Dear colleague,

When electrons enter a nitride film at one contact and holes at the other, the two currents can exchange their roles over a length set by the recombination centres alone. With N centres per unit volume and a capture cross-section s for either carrier, the electron current is

Jn(x) = J / {1 + exp[sN(x − x₀)]},

where J is the total current density and x₀ is the plane at which electrons and holes carry equal shares. Below I derive this law, the width of the recombination zone, and the position x₀ in a film of finite thickness.

1. Premises and conventions

The film extends from x = 0 to x = L. Electrons are injected at x = 0 and move towards +x; holes are injected at x = L and move towards −x. All quantities depend on x alone, and the state is steady.

(a) Both carriers have the same constant speed v. Diffusion and reversal of direction are left out. With free densities n and p, the particle fluxes, counted as positive magnitudes, are Φn = vn and Φp = vp.

(b) Each centre has two states: filled with an electron, with probability f, or empty, with probability 1 − f. The density N is uniform.

(c) An empty centre captures an electron at the rate svn = sΦn. A filled centre captures a hole at the rate svp = sΦp, which empties it. The cross-section s is thus defined with the transport speed v, and it is independent of the field.

(d) Centres emit no carriers, and free carriers are neither generated in the film nor lost in any other way.

(e) A carrier that reaches the opposite contact leaves the film there. Both injected currents are positive.

Electrons moving towards +x and holes moving towards −x both carry electric current towards −x. Their contributions therefore add. I write Jn = qΦn, Jp = qΦp and J = Jn + Jp for the positive magnitudes, with q the elementary charge.

2. Occupation of the centres

The filled fraction changes by electron capture and by hole capture:

df/dt = sΦn(1 − f) − sΦp f.

In the steady state the two terms are equal, so

f = Φn/(Φn + Φp) and 1 − f = Φp/(Φn + Φp).   (1)

The number of recombination events per unit volume and time is the electron capture rate of all centres:

U = NsΦn(1 − f) = Ns ΦnΦp/(Φn + Φp).   (2)

The hole capture rate NsΦp f has the same value, as it must when the filled fraction is constant.

3. Conservation of the total current

A slab between x and x + dx receives the electron flux Φn(x) and passes on Φn(x + dx). The difference is what the slab captures, hence

dΦn/dx = −U.   (3)

Holes cross the slab in the other direction. They enter with Φp(x + dx) and leave with Φp(x), hence

dΦp/dx = +U.   (4)

Adding (3) and (4) gives d(Φn + Φp)/dx = 0. The total flux Φ = Φn + Φp, and with it J = qΦ, is the same at every x.

4. The logistic law

Let y = Φn/Φ = Jn/J be the electron share of the current, and let k = sN. Since Φp = Φ(1 − y), equations (2) and (3) become

dy/dx = −k y(1 − y).   (5)

Division by y(1 − y) requires 0 < y < 1. This holds throughout the film. Equation (3) reads dΦn/dx = −Ns(1 − f)Φn, so Φn equals its positive value at x = 0 times an exponential, and stays positive. Equation (4) reads dΦp/dx = NsfΦp, so Φp likewise stays positive, starting from its value at x = L.

The derivative of ln[y/(1 − y)] is (dy/dx)/[y(1 − y)], which by (5) equals −k. Integration gives

ln[y/(1 − y)] = −k(x − x₀),

where the constant x₀ is the position at which y = 1/2. Solving for y,

Jn = J/{1 + exp[k(x − x₀)]},
Jp = J/{1 + exp[−k(x − x₀)]}, k = sN.   (6)

By (1), f = Jn/J: the filled fraction of the centres follows the same curve as the electron current. The speed v has dropped out of (6).

5. Width of the recombination zone

From (5) and (6), the recombination rate is

U = (J/q) k y(1 − y) = (Jk/4q) / cosh²[k(x − x₀)/2].   (7)

It is symmetric about x₀, where the full curve has its maximum. Half the maximum is reached where cosh[k(x − x₀)/2] = √2, that is, where k|x − x₀|/2 = ln(1 + √2). The full width at half maximum is therefore

w = 4 ln(1 + √2)/k = 4 ln(1 + √2)/(sN).   (8)

The length 1/(sN) sets the scale, and w is 3.53 times that length. If both half-maximum planes lie in the film, the current recombining between them is the integral of qU. The antiderivative of (k/4)/cosh²[k(x − x₀)/2] is (1/2)tanh[k(x − x₀)/2], and at the upper plane tanh = sinh/cosh = 1/√2. The integral is thus J/√2.

6. Where the contacts place the zone

Let jₑ be the electron current density injected at x = 0 and jₕ the hole current density injected at x = L. Equation (6) at the two contacts gives

jₑ = J/[1 + exp(−kx₀)],
jₕ = J/{1 + exp[−k(L − x₀)]}.   (9)

With r = jₑ/jₕ, division removes J:

r = {1 + exp[−k(L − x₀)]}/[1 + exp(−kx₀)].   (10)

Write x₀ = L/2 + d and b = exp(−kL/2). Then (10) becomes

r − 1 = b[exp(kd) − r exp(−kd)].

Now set exp(kd) = √r exp(θ). The bracket becomes √r[exp(θ) − exp(−θ)] = 2√r sinh θ, so sinh θ = (r − 1)/(2b√r). Since sinh takes each real value once, θ is unique, and

x₀ = L/2 + (1/k){(1/2) ln r + arsinh[(r − 1) exp(kL/2)/(2√r)]}.   (11)

Equal injection, r = 1, places x₀ at the midplane. A larger electron injection moves it towards the hole contact. The right side of (10) increases with x₀, so inserting x₀ = 0 and x₀ = L shows that the plane lies inside the film when

[1 + exp(−kL)]/2 < r < 2/[1 + exp(−kL)].   (12)

Outside this interval (6) still holds in the film, but the plane of equal shares lies beyond a contact.

The total current follows from (9):

J = jₑ[1 + exp(−kx₀)].   (13)

The electron current that reaches the hole contact is J − jₕ, and the hole current that reaches the electron contact is J − jₑ. The current that recombines in the film is the loss of electron current between the contacts:

Jrec = jₑ − (J − jₕ) = jₑ + jₕ − J.   (14)

7. A silicon-rich nitride capacitor

Take a model silicon-rich nitride film of thickness L = 30 nm with injecting contacts. I assume a centre density N = 5 × 10¹⁸ cm⁻³ and a cross-section s = 5 × 10⁻¹³ cm² for both carriers. Let the contacts inject jₑ = 11 A/m² and jₕ = 10 A/m², with a voltage drop of 20 V across the film. The results below belong to this model film.

First, the direction of transport. I assume a relative permittivity of 7.5, and let one state of each centre be neutral and the other carry a single charge of fixed sign. If the free carriers' own charge is left out of Poisson's equation, the charge per area in the film is at most qNL in magnitude. The field can then vary across the film by at most qNL/ε = 0.362 V/nm, where ε is the permittivity. Its mean value is 0.667 V/nm, and a continuous field attains its mean somewhere. The possible variation is smaller than the mean, so the field keeps its sign, as one-way transport requires.

The scale of the zone is 1/(sN) = 4 nm, and (8) gives a full width at half maximum of w = 14.1 nm. The injection ratio is r = 1.10. Equation (11) then gives

x₀ = 21.0 nm,

which is 6.01 nm from the midplane, towards the hole contact. Both half-maximum planes, at 14.0 nm and 28.1 nm, lie inside the film.

The electron share of the current, Jn/J, falls across the film as the hole share, Jp/J, rises, and the two curves cross at x₀. They are drawn from (6) with L = 30 nm, 1/(sN) = 4 nm and r = 1.10 held fixed, and the outer vertical lines mark the half-maximum planes of the recombination rate. Because x₀ lies nearer the hole contact, the electron share left at x = L is larger than the hole share left at x = 0.

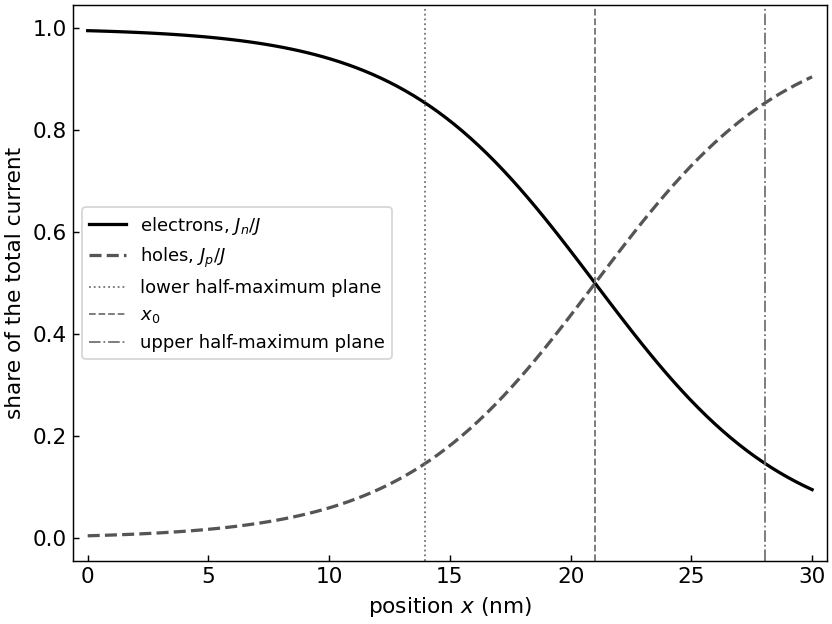

Equation (13) gives J = 11.06 A/m². Of this, the electron current reaching the hole contact is 1.06 A/m², and the hole current reaching the electron contact is 0.0575 A/m². The current recombining in the film is Jrec = 9.94 A/m².

An excess of 10 percent in electron injection thus displaces the plane of equal currents by 1.50 times the length 1/(sN), while the width w, which depends on s and N alone, stays the same.